Appendix. Width of a trailing boron edge in a sputter depth profile of silicon

Problem

A model specimen of silicon contains boron at the uniform concentration C₀ = 1.0 × 10¹⁹ cm⁻³ down to a plane interface, and no boron beyond it. It is sputtered from the doped side at the constant rate v = 0.05 nm/s, and the boron signal is recorded against the time t. The depth coordinate is x = v(t − t₀), where t₀ is the time at which the eroded surface reaches the interface. The interface thus lies at x = 0, and x increases into the undoped silicon. The fall of the signal near x = 0 is the trailing edge.

The measurement is described by three premises. First, the signal is linear in the boron content, with constant sensitivity and no background, so that it can be expressed as an apparent concentration C(x). Second, a thin sheet of boron at depth x′ contributes to C(x) in proportion to g(x − x′), where the response function g is non-negative, has unit area and has the same shape for every x′. Third, the doped layer is taken to extend to x = −∞, so that the original surface plays no part.

Three response functions of the displacement u = x − x′ are considered. The first is a Gaussian,

g₁(u) = exp(−u²/(2σ²)) / (σ√(2π)),

with an assumed standard deviation σ = 1.0 nm. The second is a one-sided exponential, which displaces signal toward greater depth,

g₂(u) = (1/L) exp(−u/L) for u ≥ 0,  g₂(u) = 0 for u < 0,

with an assumed decay length L = 1.5 nm. The third, g₃, is the convolution of g₁ with g₂ and represents both broadenings acting in succession. All numerical results belong to this model with its assumed σ and L.

The depth resolution Δz is defined as the distance between the depths x₈₄ and x₁₆ at which C/C₀ passes the levels called 84 % and 16 %. By convention these levels are the values of the Gaussian tail integral

Q(y) = (1/√(2π)) ∫₀^∞ exp(−(y + w)²/2) dw = ½ erfc(y/√2)

at y = −1 and y = 1, namely

p = Q(−1) = 0.8413,  q = Q(1) = 0.1587.

The symmetry Q(−y) = 1 − Q(y) gives p + q = 1. The depth at which C/C₀ = ½ is written x₅₀.

(a) Express the measured edge in terms of a general response g.

(b) Derive Δz for the Gaussian and for the exponential response. Evaluate both widths and the sputter times needed to cross them.

(c) For the exponential response, find the depth over which the signal falls by a factor of ten and the depth at which it reaches the level C_d = 1.0 × 10¹⁶ cm⁻³. Compare the latter with the result for a Gaussian edge of the same Δz.

(d) Derive the edge for the combined response and find its width. Compare that width with the quadrature sum of the separate widths, also for the assumed values σ = 0.5 nm and σ = 2.0 nm.

(e) Show how L and the position of the interface can be recovered from the combined edge. For L use the depths at which the signal passes C_u = 1.0 × 10¹⁷ cm⁻³ and C_d.

Solution

(a) The edge for a general response

Integrals written without limits run over the whole real axis. By the first two premises the contributions of all sheets add, so that a true concentration c(x′) produces the apparent concentration

C(x) = ∫ c(x′) g(x − x′) dx′.  (1)

Since g has unit area, its dimension is that of an inverse length, and C has the unit of c. Here c = C₀ for x′ < 0 and c = 0 for x′ > 0. With u = x − x′ the doped region corresponds to u > x, and the normalised edge S = C/C₀ becomes

S(x) = ∫ₓ^∞ g(u) du,  dS/dx = −g(x).  (2)

The edge falls from 1 to 0 and decreases strictly wherever g is positive. For each of the three responses it therefore crosses every level between 0 and 1 once, and the width

Δz = x₁₆ − x₈₄,  with S(x₈₄) = p and S(x₁₆) = q,  (3)

is well defined. By (2), the interval between these two depths contains the fraction p − q = 0.6827 of the area of the response.

A leading edge, with boron at x′ > 0 and none at x′ < 0, has by linearity the profile 1 − S(x). Because p + q = 1, it passes q at x₈₄ and p at x₁₆. A leading and a trailing edge measured with the same response thus have the same width, even if that response is asymmetric.

(b) Gaussian and exponential widths

Inserting g₁ in (2) and measuring u in units of σ gives

S₁(x) = Q(x/σ).  (4)

The definitions of p and q then give x₈₄ = −σ and x₁₆ = σ, while Q(0) = ½ gives x₅₀ = 0. The Gaussian width is

Δz₁ = 2σ = 2 × 1.0 nm = 2.00 nm.  (5)

For g₂ the integral in (2) covers the whole response when x ≤ 0, and part of it when x > 0. Hence

S₂(x) = 1 for x ≤ 0,  S₂(x) = exp(−x/L) for x > 0.  (6)

The signal stays on its plateau up to the interface and reaches a fraction f of the plateau at

x = L ln(1/f).  (7)

Setting f = p and f = q gives

x₈₄ = 0.1728 × 1.5 nm = 0.26 nm,

x₁₆ = 1.841 × 1.5 nm = 2.76 nm.

The difference of the two logarithms is the logarithm of the ratio of the levels, so the exponential width is

Δz₂ = L ln(p/q) = 1.668 L = 1.668 × 1.5 nm = 2.50 nm.  (8)

The factors in (5) and (8) belong to the stated convention. If the levels are instead taken literally as 16 % and 84 %, equations (4) and (7) give the widths 1.989 σ and 1.658 L.

At constant erosion rate a depth interval Δz is crossed in the time Δz/v. The two edges therefore take

Δt₁ = 2.00 nm / (0.05 nm/s) = 40.0 s,

Δt₂ = 2.50 nm / (0.05 nm/s) = 50.0 s.

(c) The tail of the edge

By (7), each reduction of the signal by a factor of ten on the exponential edge requires the same additional depth,

D = L ln 10 = 2.303 × 1.5 nm = 3.45 nm.  (9)

The decay length, the depth per decade and the width are thus three measures of one parameter, related by Δz₂ = 0.725 D. The level C_d corresponds to the fraction f = C_d/C₀ = 0.0010, which is reached at

x = L ln(C₀/C_d) = 6.908 × 1.5 nm = 10.36 nm.

A Gaussian edge has the same width as the exponential one if its standard deviation is

σ* = Δz₂/2 = 0.834 L = 1.25 nm.

According to (4) it reaches C_d at x = yσ*, where y solves Q(y) = C_d/C₀. The root is y = 3.09, so that x = 3.87 nm. The exponential edge reaches C_d at 2.68 times this distance from the interface, although the two edges have equal Δz. The width Δz alone therefore does not determine the depth at which the signal drops below a given low level.

(d) The combined response

Convolution is associative, so the combined edge is the Gaussian edge (4) convolved with g₂:

S₃(x) = ∫₀^∞ (1/L) exp(−u/L) Q((x − u)/σ) du.  (10)

The factor (1/L) exp(−u/L) is the derivative of −exp(−u/L), and the derivative of Q((x − u)/σ) with respect to u is g₁(x − u). Integration by parts gives

S₃(x) = Q(x/σ) + ∫₀^∞ exp(−u/L) g₁(x − u) du.  (11)

In the remaining integral the exponents are combined by completing the square:

u/L + (u − x)²/(2σ²) = (u − x + σ²/L)²/(2σ²) + x/L − σ²/(2L²).

The last two terms do not depend on u and leave the integral as a factor. The variable y = (u − x + σ²/L)/σ starts from σ/L − x/σ at u = 0, so the rest is a Gaussian tail integral:

S₃(x) = Q(x/σ) + exp(σ²/(2L²) − x/L) Q(σ/L − x/σ).  (12)

The integral in (11) is L times the convolution of g₁ with g₂. The combined response is therefore the second term of (12) divided by L:

g₃(x) = (1/L) exp(σ²/(2L²) − x/L) Q(σ/L − x/σ).  (13)

The depths in (3) follow by solving S₃ = p and S₃ = q numerically. For σ = 1.0 nm and L = 1.5 nm, so that σ/L = 0.667, the roots are

x₈₄ = -0.13 nm,  x₁₆ = 3.09 nm.

At the first root the two terms of (12) are 0.551 and 0.290, which add to p. At the second they are 0.001 and 0.158, which add to q. The combined width is

Δz₃ = x₁₆ − x₈₄ = 3.22 nm,

and it is crossed in Δt₃ = Δz₃/v = 64.4 s.

To compare this with a quadrature sum, define the mean of a response as m = ∫ u g(u) du and its variance as s² = ∫ (u − m)² g(u) du. The Gaussian has m = 0 and s² = σ². For the exponential the first and second moments are L and 2L², so that m = L and s² = L². In the convolution the displacement is a sum u₁ + u₂ weighted by the product g₁(u₁) g₂(u₂). The means therefore add, and so do the variances, because the cross term u₁(u₂ − L) integrates to zero:

m₃ = L,  s₃² = σ² + L².  (14)

Standard deviations thus add in quadrature. The width, however, is 2 standard deviations for the Gaussian and 1.668 standard deviations for the exponential, so (14) does not carry over to the widths. The table compares Δz₃, found from (12), with the quadrature sum

Δz_Q = √(Δz₁² + Δz₂²)  (15)

and with 2s₃, all for L = 1.5 nm.

σ (nm)    Δz₃ (nm)    Δz_Q (nm)    2s₃ (nm)
0.5       2.675       2.695        3.162
1.0       3.222       3.203        3.606
2.0       4.812       4.718        5.000

The quadrature sum exceeds Δz₃ by 0.7 % in the first row, and falls short of it by 0.6 % in the second and by 2.0 % in the third. Equation (15) is therefore not an identity for Δz₃, and its error takes either sign. The quantity 2s₃ is larger than Δz₃ in all three rows.

(e) Recovering the decay length and the interface

As x → ∞, the factor Q(σ/L − x/σ) in (12) tends to 1. The first term obeys the Gaussian tail bound Q(x/σ) ≤ ½ exp(−x²/(2σ²)) for x ≥ 0, so its ratio to the second term tends to zero. The edge approaches the asymptote

S₃(x) ≈ exp(−(x − δ)/L),  δ = σ²/(2L).  (16)

The Gaussian thus leaves the logarithmic slope of the far tail unchanged and shifts the tail to greater depth, by δ = 0.333 nm for σ = 1.0 nm. Let the signal pass C_u at the depth x_u and C_d at the depth x_d. Provided both points lie on the asymptote (16), the shift cancels in the difference of the two depths, and

L ≈ (x_d − x_u) / ln(C_u/C_d).  (17)

For the assumed σ = 1.0 nm and L = 1.5 nm, solving the full expression (12) for these two levels gives x_u = 7.241 nm and x_d = 10.695 nm. Both points lie on the asymptote (16) to the figures shown, and (17) returns

3.454 nm / 2.303 = 1.500 nm,

which agrees with the assumed decay length to the figures shown.

The tails run as parallel straight lines between C_u and C_d when C is plotted on a logarithmic scale, as shown for the exponential edge (6) and for the combined edge (12) with σ = 1.0 nm and σ = 2.0 nm, all for L = 1.5 nm. The Gaussian rounds the corner at the interface and moves the tail deeper, by δ = 0.33 nm and 1.33 nm respectively, while the slope of the tail is set by L alone.

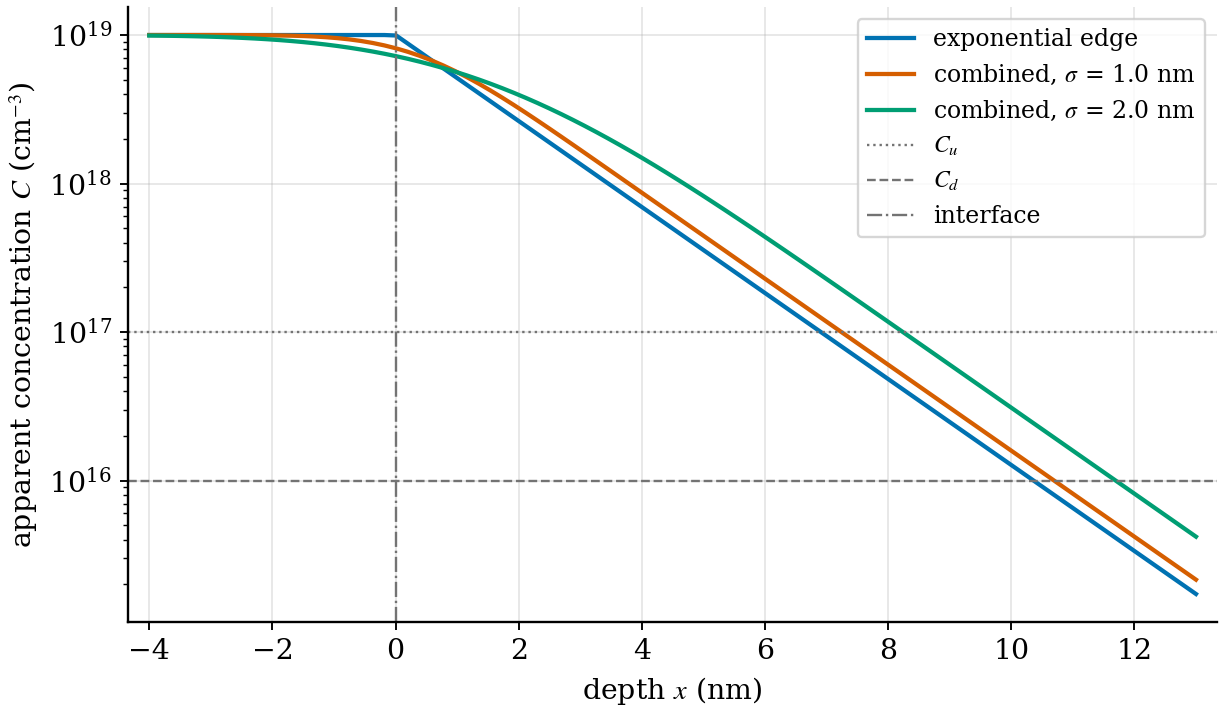

The half-height point lies on the interface for the Gaussian edge. For the exponential edge, (7) places it at x₅₀ = L ln 2 = 1.04 nm, and for the combined edge the root of S₃ = ½ is x₅₀ = 1.24 nm. In both of these cases, identifying the half-height point with the interface would place the interface too deep, by an amount that differs between the two responses.

A marker whose offset is independent of σ follows from the area under the edge. Define the equal-area depth a as the position of a sharp step for which the signal missing before a equals the signal remaining beyond a:

∫₀^∞ [1 − S(a − w)] dw = ∫₀^∞ S(a + w) dw.  (18)

Integrate both sides by parts using (2). The boundary terms vanish because the tails of all three responses fall at least exponentially. The left side becomes ∫₀^∞ w g(a − w) dw and the right side becomes ∫₀^∞ w g(a + w) dw. The right side minus the left side is then

∫ (u − a) g(u) du = m − a,

so that (18) requires a = m. By (14), the equal-area depth of the combined edge is a = L for every σ. Provided the signal passes C_u and C_d on the asymptote (16), the interface is therefore found by taking L from the tail with (17), locating the equal-area depth with (18), and moving back toward the surface by L, here 1.5 nm.